\section*{Druyvesteyn formula: density and temperature from probe data}

\textbf{Statement.} Let $V\ge 0$ be the plasma potential minus the probe potential, $I_e>0$ the magnitude of the electron current, $A$ the probe area, $m$ the electron mass and $e>0$ the elementary charge. A small convex probe absorbs every arriving electron and emits none. The surrounding plasma is isotropic, the sheath is static and collisionless, and every electron path traced back from the surface reaches the plasma. Then
\begin{equation}
g(V)=\frac{2m}{e^2A}\sqrt{\frac{2eV}{m}}\,\frac{d^2I_e}{dV^2},
\qquad n=\int_0^\infty g\,dV .
\label{eq:druy}
\end{equation}
Here $g\,dV$ is the density of electrons with energies between $eV$ and $e(V+dV)$.

For a Maxwellian plasma with temperature $T$ in volts, $J=d^2I_e/dV^2$ obeys
\begin{equation}
J=J_0e^{-V/T},\qquad
n=\frac{J_0T^2}{eA}\sqrt{\frac{2\pi m}{eT}} .
\label{eq:maxwell}
\end{equation}

\textbf{Problem.} The following rounded data, made for this exercise, represent a model argon inductive plasma for sputter etching. Find $T$ and $n$, taking the electrons as Maxwellian.

\begin{center}
\begin{tabular}{lccccc}
$V$ (V) & 2 & 4 & 6 & 8 & 10\\
$J$ (mA/V$^2$) & 0.428 & 0.214 & 0.114 & 0.0568 & 0.0296
\end{tabular}
\end{center}

The area is 1.6 mm$^2$. Standard errors are $s=$ 2\,\% for each $J$, rounding included, $s_A=$ 3\,\% for $A$, and $\sigma_p=$ 0.2 V for the plasma potential, which shifts all $V$ equally. The errors are independent and treated to first order.

\textbf{Solution.} With $y_i=\ln[J_i/(1\,\mathrm{mA/V^2})]$, $N=5$, means $\bar V,\bar y$ and $S=\sum_i(V_i-\bar V)^2$, an unweighted least-squares line gives
\begin{equation}
b=\frac1T=-\frac{\sum_i(V_i-\bar V)y_i}{S},\qquad
\ln\frac{J_0}{1\,\mathrm{mA/V^2}}=\bar y+b\bar V .
\label{eq:fit}
\end{equation}
Hence $T=$ 3.00 V, $J_0=$ 0.828 mA/V$^2$ and $n=$ 1.00 × 10¹¹ cm$^{-3}$. Every residual in $y$ is smaller than $2s$. The relative standard errors follow from
\begin{equation}
\begin{aligned}
\left(\frac{\sigma_T}{T}\right)^2&=\frac{s^2T^2}{S},\\
\left(\frac{\sigma_n}{n}\right)^2&=s^2\left[\frac1N+\frac{(\bar V-3T/2)^2}{S}\right]+s_A^2+\frac{\sigma_p^2}{T^2}.
\end{aligned}
\label{eq:errors}
\end{equation}
They are 0.95\,\% for $T$ and 7.4\,\% for $n$. The plasma potential contributes the largest term to the latter.

The plot below shows the data as $y=\ln[J/(1\,\mathrm{mA/V^2})]$ against $V$, with the least-squares line from \eqref{eq:fit}. The points lie close to the line, as expected for Maxwellian electrons. Its slope is $-1/T$ with $T=$ 3.00 V, and its intercept at $V=0$ is $\ln[J_0/(1\,\mathrm{mA/V^2})]=$ −0.189.

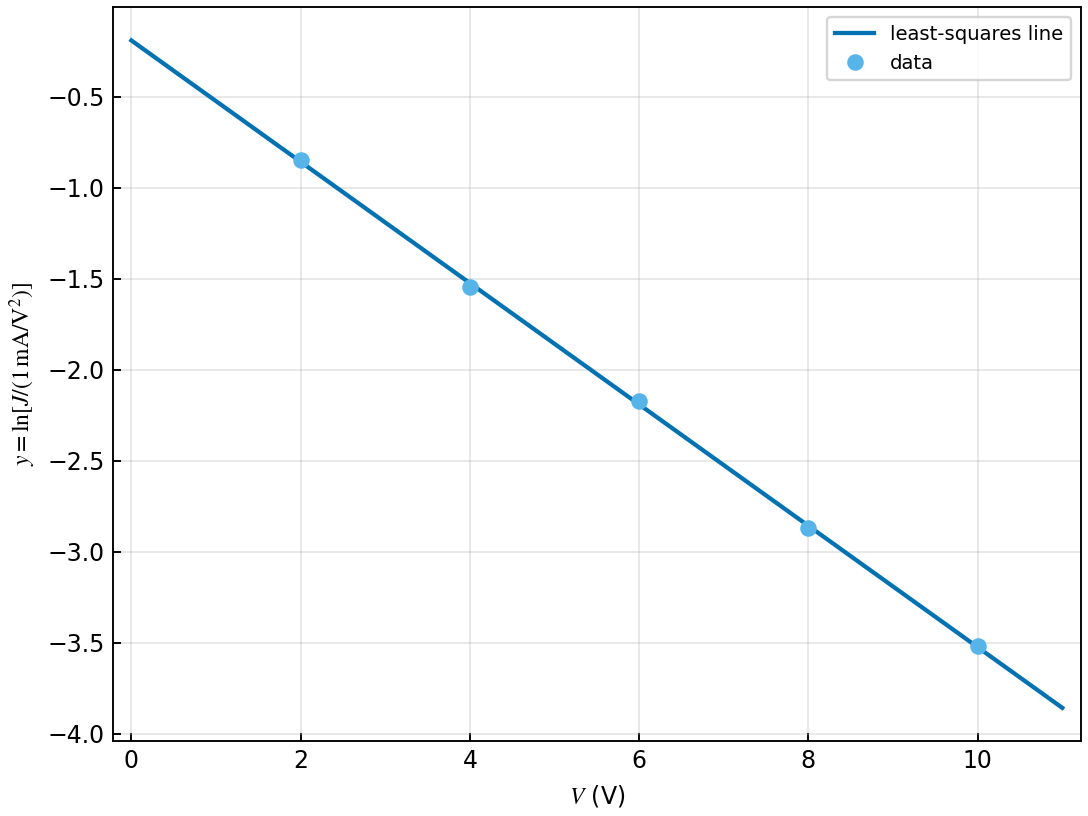

\textbf{Proof of the formula.} Let $F(\varepsilon)$ be the velocity-space density at energy $\varepsilon$ in the plasma. By Liouville's theorem, its value at the surface for speed $w$ is $F(mw^2/2+eV)$. Integrating the normal flux over the inward hemisphere gives a factor $\pi$, so
\begin{equation}
I_e=\pi eA\int_0^\infty w^3F\!\left(\tfrac12mw^2+eV\right)dw
=\frac{2\pi eA}{m^2}\int_{eV}^\infty(\varepsilon-eV)F(\varepsilon)\,d\varepsilon .
\end{equation}
For continuous $F$ with $\varepsilon F$ integrable, two differentiations give
\begin{equation}
\frac{d^2I_e}{dV^2}=\frac{2\pi e^3A}{m^2}F(eV).
\end{equation}
Since $g=(4\pi e/m)\sqrt{2eV/m}\,F(eV)$, eliminating $F$ proves \eqref{eq:druy}. Inserting $J=J_0e^{-V/T}$ and integrating proves the density in \eqref{eq:maxwell}.

\textbf{Proof of the errors.} From \eqref{eq:fit}, $\delta T=-T^2\delta b$ and $\operatorname{var}b=s^2/S$. At fixed $A$ and $V_i$, $n\propto J_0T^{3/2}$ gives
\begin{equation}
\delta\ln n=\delta\bar y+\left(\bar V-\tfrac32T\right)\delta b .
\end{equation}
The covariance of $\bar y$ and $b$ vanishes because $\sum_i(V_i-\bar V)=0$. This yields the bracket in \eqref{eq:errors}. Since $n\propto1/A$, the area adds $s_A^2$. Raising all $V_i$ by $\delta$ leaves $T$ unchanged and multiplies $J_0$, hence $n$, by $e^{\delta/T}$, which adds $\sigma_p^2/T^2$.